**The result.** A free, nearly spherical, weakly viscous drop of mass $M$, radius $R$, density $\rho$, surface tension $\gamma$ and viscosity $\mu$ has a lowest shape mode with angular frequency $\omega_0$ and amplitude decay rate $\beta$, where

$$\omega_0^2=\frac{32\pi\gamma}{3M},\qquad \beta=\frac{5\mu}{\rho R^2}. \tag{1}$$

The notes below take its words and factors in turn and derive both formulas.

### 1. "Free, nearly spherical": the premises

The liquid is incompressible and Newtonian, with uniform $\rho$, $\mu$ and $\gamma$. No gravity, levitation force or rotation acts on it, and the surroundings exert no stress. The surface is

$$r=R+\zeta(\theta,\varphi,t),\qquad |\zeta|\ll R,$$

with slopes small as well, and terms of second order in $\zeta$ and the velocity $\mathbf v$ are dropped. This removes $(\mathbf v\cdot\nabla)\mathbf v$ and leaves

$$\rho\,\partial_t\mathbf v=-\nabla p+\mu\nabla^2\mathbf v,\qquad \nabla\cdot\mathbf v=0. \tag{2}$$

At rest the pressure is $2\gamma/R$ throughout the drop. From here on $p$ denotes the departure from that value.

The surface conditions may be applied at $r=R$ instead of at the displaced surface. The rest pressure has no gradient, so the displacement does not change it. It is isotropic, so tilting the surface gives it no tangential component. The perturbed stresses are already of first order, and moving their point of evaluation by $\zeta$ changes them at second order.

### 2. "Surface tension": the curvature of a deformed sphere

The pressure jump across the surface is $\gamma\,\nabla\cdot\mathbf n$, with $\mathbf n$ the outward unit normal. Put $F=r-R-\zeta(\theta,\varphi)$. Then $\mathbf n=\nabla F/|\nabla F|$, and $|\nabla F|=1$ up to second order. With $\Lambda$ the angular part of the Laplacian on the unit sphere,

$$\nabla\cdot\mathbf n=\nabla^2F=\frac2r-\frac{\Lambda\zeta}{r^2}
=\frac2R-\frac{2\zeta+\Lambda\zeta}{R^2}.$$

The term $-2\zeta/R^2$ comes from evaluating $2/r$ at $r=R+\zeta$. For $\zeta=a(t)Y_\ell$, with $Y_\ell$ a real spherical harmonic of degree $\ell$, $\Lambda Y_\ell=-\ell(\ell+1)Y_\ell$. The capillary pressure therefore changes by

$$\frac{\gamma}{R^2}\,[\ell(\ell+1)-2]\,\zeta=\frac{\gamma}{R^2}(\ell-1)(\ell+2)\,\zeta. \tag{3}$$

### 3. "Lowest shape mode": why $\ell=2$

Set $\mu=0$ first. The curl of (2) gives $\partial_t(\nabla\times\mathbf v)=0$, so a velocity that oscillates at a nonzero frequency has no curl. Write $\mathbf v=\nabla\phi$ with $\nabla^2\phi=0$. Regularity at the centre selects $r^\ell Y_\ell$, and the kinematic condition $\partial_t\zeta=v_r$ at $r=R$ fixes the factor:

$$\phi=\frac{R\dot a}{\ell}\left(\frac rR\right)^{\ell}Y_\ell .$$

Equation (2) gives $p=-\rho\,\partial_t\phi$. Equating this at $r=R$ to (3) yields

$$-\frac{\rho R}{\ell}\ddot a=\frac{\gamma(\ell-1)(\ell+2)}{R^2}a
\quad\Longrightarrow\quad
\omega_\ell^2=\ell(\ell-1)(\ell+2)\frac{\gamma}{\rho R^3}. \tag{4}$$

The degree $\ell=0$ would change the volume and is excluded. For $\ell=1$ the surface $R+a\cos\theta$ is, to first order, a sphere shifted by $a$; its frequency is zero and its shape is unchanged. For $\ell\ge2$ all three factors in (4) are positive and grow with $\ell$. The lowest shape mode is therefore $\ell=2$, with

$$\omega_0^2=\frac{8\gamma}{\rho R^3}. \tag{5}$$

The five harmonics of degree 2 share this frequency, because the order $m$ does not enter (4).

### 4. "$32\pi/3$": where the radius goes

The mass is $M=\tfrac43\pi\rho R^3$, so $\rho R^3=3M/(4\pi)$. Inserting this in (5) gives $\omega_0^2=32\pi\gamma/(3M)$. Density and radius enter through their combination in $M$, so a weighed drop yields $\gamma$ from its frequency without a value for either.

### 5. "Viscous": the flow has two parts

Now let $\mu>0$, put $\nu=\mu/\rho$, and give every perturbation the time factor $e^{-st}$. The real part of $s$ is the decay rate of the amplitude, and the magnitude of its imaginary part is the angular frequency.

The divergence of (2) gives $\nabla^2p=0$. For $\ell=2$, write $p=\rho s\phi$ with $\phi=\alpha r^2Y$. The field $\nabla\phi$ then satisfies (2) by itself, since $\nabla^2\nabla\phi=0$. The remainder $\mathbf w=\mathbf v-\nabla\phi$ obeys

$$\nabla^2\mathbf w=-k^2\mathbf w,\qquad \nabla\cdot\mathbf w=0,\qquad k^2=\frac s\nu .$$

Such a field is a sum of a poloidal and a toroidal part. The toroidal part has no radial velocity, and its tangential stress is orthogonal to that of the other parts, so it separates from the shape oscillation. The poloidal part is $\nabla\times\nabla\times(\mathbf r\,BfY)$, with $f(r)=j_2(kr)$ the spherical Bessel function regular at the centre.

Write the velocity as $v_r=U(r)Y$ and $\mathbf v_t=V(r)\nabla_\Omega Y$, where $\nabla_\Omega$ is the gradient on the unit sphere. Then

$$U=2\alpha r+\frac{6Bf}{r},\qquad V=\alpha r+B\left(f'+\frac fr\right). \tag{6}$$

### 6. "No stress outside": the tangential condition

The tangential stress is $\mu(V'-V/r+U/r)\nabla_\Omega Y$ and must vanish at $r=R$. The potential part of (6) contributes $\alpha-\alpha+2\alpha=2\alpha$ to the bracket, so potential flow alone cannot meet the condition. The other part contributes

$$B\left(f''+\frac{4f}{r^2}\right)=B\left(-\frac{2f'}r-k^2f+\frac{10f}{r^2}\right),$$

where the Bessel equation $f''=-2f'/r-k^2f+6f/r^2$ was used. Define

$$q=\frac{Rf'(R)}{f(R)},\qquad \kappa=k^2R^2+2q-10 .$$

The condition becomes

$$\frac{Bf(R)}{R^2}=\frac{2\alpha}{\kappa}. \tag{7}$$

The surface values of $U$ and its derivative follow from (6) and (7):

$$U(R)=2\alpha R\left(1+\frac{6}{\kappa}\right),\qquad U'(R)=2\alpha\left(1+\frac{6(q-1)}{\kappa}\right). \tag{8}$$

### 7. "Pressure balances tension": the normal condition

The outward push of the liquid is the pressure less the viscous normal stress. With (3) at $\ell=2$, and $\zeta=aY$,

$$\rho s\alpha R^2-2\mu U'(R)=\frac{4\gamma}{R^2}a,\qquad -sa=U(R).$$

Eliminate $a$, multiply by $s/(\rho\alpha R^2)$ and insert (8) and (5):

$$s^2-\frac{4\nu s}{R^2}\left(1+\frac{6(q-1)}{\kappa}\right)+\omega_0^2\left(1+\frac{6}{\kappa}\right)=0.$$

Measure $s$ in units of $\omega_0$ and viscosity by one dimensionless number:

$$S=\frac s{\omega_0},\qquad \varepsilon=\frac{\nu}{\omega_0R^2},\qquad x=kR=\sqrt{S/\varepsilon}.$$

Then

$$S^2-4\varepsilon S\left(1+\frac{6(q-1)}{\kappa}\right)+1+\frac{6}{\kappa}=0,\qquad \kappa=\frac S\varepsilon+2q-10. \tag{9}$$

The elementary form of $j_2$ gives

$$q=\frac{x^2(\tan x-x)}{(3-x^2)\tan x-3x}-3. \tag{10}$$

Equations (9) and (10) hold for any viscosity within the linear premises of note 1.

### 8. "Weakly viscous": the expansion that gives 5

Weak viscosity means $\varepsilon\ll1$. Follow the root near $S=i$; the other oscillating root is its complex conjugate. Here $x\approx(1+i)/\sqrt{2\varepsilon}$ has a large positive imaginary part, so $\tan x$ tends to $i$ exponentially and (10) gives $q=-ix+O(1)$. Thus $q$ is of order $\varepsilon^{-1/2}$, and

$$\frac{1}{\kappa}=\frac\varepsilon S-\frac{2q\varepsilon^2}{S^2}+O(\varepsilon^2).$$

The second term is of order $\varepsilon^{3/2}$. Equation (9) becomes

$$S^2+1-4\varepsilon S+\frac{6\varepsilon}S-24q\varepsilon^2-\frac{12q\varepsilon^2}{S^2}=O(\varepsilon^2).$$

Put $S=i+\delta$, with $\delta=O(\varepsilon)$. The first two terms give $2i\delta$, the next two give $-4i\varepsilon-6i\varepsilon$, and the last two combine to $-12q\varepsilon^2$. Since $q\varepsilon^2=(1-i)\varepsilon^{3/2}/\sqrt2$ to the order kept,

$$S=i+5\varepsilon-3\sqrt2\,(1+i)\,\varepsilon^{3/2}+O(\varepsilon^2). \tag{11}$$

The leading real part is $\beta=5\varepsilon\omega_0=5\nu/R^2=5\mu/(\rho R^2)$. The leading imaginary part is $\omega_0$. This proves (1).

### 9. "5, not 2": what the surface layer contributes

The term $-4\varepsilon S$ is the viscous normal stress of the potential flow. Alone it would give a decay rate of $2\nu/R^2$. The remaining $3\nu/R^2$ comes from $6\varepsilon/S$, which is the radial velocity of the rotational part in (8).

That part is confined to a layer. Its amplitude falls inward as $e^{-(R-r)/d}$ with $d=\sqrt{2\nu/\omega_0}$, because the imaginary part of $k$ is $1/d$ at leading order. Its radial velocity at the surface is of relative order $\varepsilon$, the same order as the damping. It must therefore be kept in the normal balance.

### 10. "Energy": a second route to the same factor

For the axisymmetric mode, $\phi=\alpha\,[z^2-(x^2+y^2)/2]$ in Cartesian coordinates, and the velocity is $\alpha(-x,-y,2z)$. The rate of strain is uniform, with diagonal elements $-\alpha,-\alpha,2\alpha$. Per unit volume of the drop, the dissipated power and kinetic energy are

$$2\mu(6\alpha^2)=12\mu\alpha^2,\qquad
\frac{\rho}{2}\,\alpha^2\left(6\cdot\frac{R^2}5\right)=\frac35\rho\alpha^2R^2 .$$

The second expression uses the mean of $x^2$ over a ball, $R^2/5$. Let $\alpha$ oscillate with amplitude $\alpha_0$. Per unit volume, the power averaged over a cycle is $6\mu\alpha_0^2$, and the oscillation energy equals the peak kinetic energy, $\tfrac35\rho\alpha_0^2R^2$. Energy is quadratic in the amplitude and decays at $2\beta$, so

$$2\beta=\frac{6\mu}{\tfrac35\rho R^2}=\frac{10\mu}{\rho R^2}.$$

The surface layer does not alter this at leading order. By note 6 its strain rate is of order $\alpha$, as in the bulk, but it occupies a fraction of the volume of order $d/R$, which is of order $\varepsilon^{1/2}$. The energy route thus needs no account of the layer's radial velocity, while the stress route does.

### 11. "Damped frequency": which correction comes first

A damped oscillator with constant coefficients would have the frequency $\sqrt{\omega_0^2-\beta^2}$, a relative shift of $-\tfrac{25}2\varepsilon^2$. Equation (11) contains the shift $-3\sqrt2\,\varepsilon^{3/2}$, which is of lower order in $\varepsilon$. The oscillator correction is therefore not the leading one for the drop. At the order of (1), the observed frequency is $\omega_0$ itself.

### 12. "From an oscillating drop": the inversion

Let $f_0=\omega_0/(2\pi)$ be the observed frequency and $\tau=1/\beta$ the time in which the amplitude falls by a factor $e$. Then (1) gives

$$\gamma=\frac{3\pi}8Mf_0^2,\qquad
\mu=\frac{\rho R^2}{5\tau}=\frac{\rho^{1/3}}{5\tau}\left(\frac{3M}{4\pi}\right)^{2/3}. \tag{12}$$

A small relative error in $f_0$ enters $\gamma$ doubled. A small relative error in $\rho$ enters $\mu$ divided by three. If $\tau$ were read from the energy instead of the amplitude, it would be half as long, and (12) would return twice the viscosity.

### 13. Numerical illustration: a silicon-germanium drop

A liquid silicon-germanium drop of mass 1 g floats in microgravity at 1600 K. Its density is assumed to be 4000 kg/m³. The made-up readings are $f_0=$ 24.4 Hz and $\tau=$ 17 s, taken at small amplitude. The results belong to this model drop at the stated temperature.

| Quantity | Formula | Value |
|---|---|---|
| Radius | $R=[3M/(4\pi\rho)]^{1/3}$ | 3.91 mm |
| Surface tension | $\gamma=3\pi Mf_0^2/8$ | 0.701 N/m |
| Viscosity | $\mu=\rho R^2/(5\tau)$ | 0.719 mPa s |
| Viscous parameter | $\varepsilon=\mu/(\rho\omega_0R^2)$ | 7.67 × 10⁻⁵ |

The value of $\varepsilon$ is below one thousandth, so the condition $\varepsilon\ll1$ is met. For these values of $\gamma$ and $\mu$, equations (9) and (10), solved by iteration from $S=i$, give a decay rate of 0.05839 s⁻¹. The leading formula gives $1/\tau=$ 0.05882 s⁻¹.

By (11) the relative difference is $(3\sqrt2/5)\,\varepsilon^{1/2}$, or 0.74 percent. Since the full rate is the lower one, matching the reading requires a viscosity higher by this fraction at the same order: 0.724 mPa s.

The full decay rate stays below the leading value $1/\tau$, and the gap narrows as $\tau$ grows. The curve shows the ratio of the two against the reading $\tau$, with $M$, $\rho$ and $f_0=$ 24.4 Hz held fixed and $\mu$ taken from (12) at each $\tau$. The vertical line marks the reading of 17 s used above.

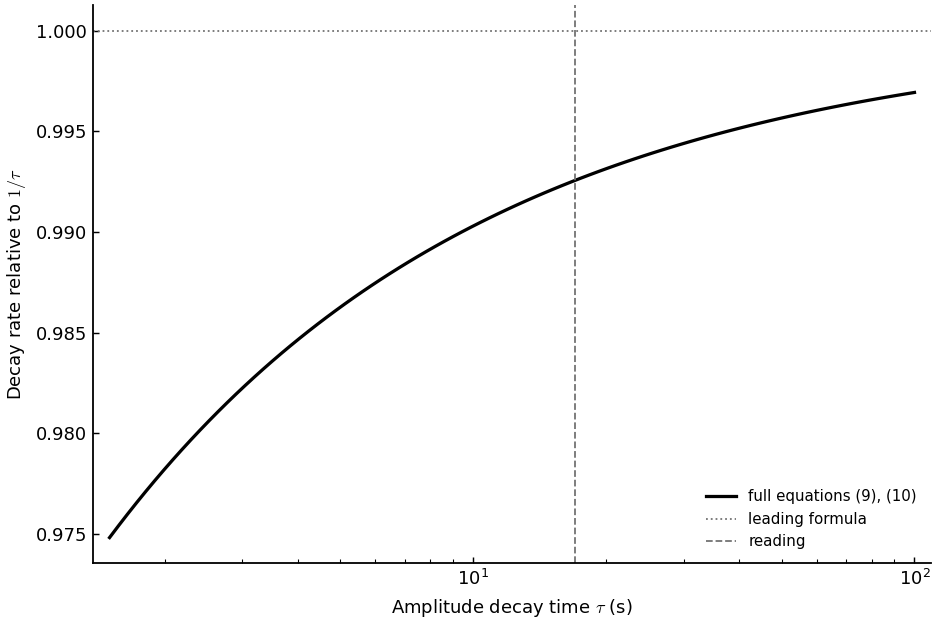

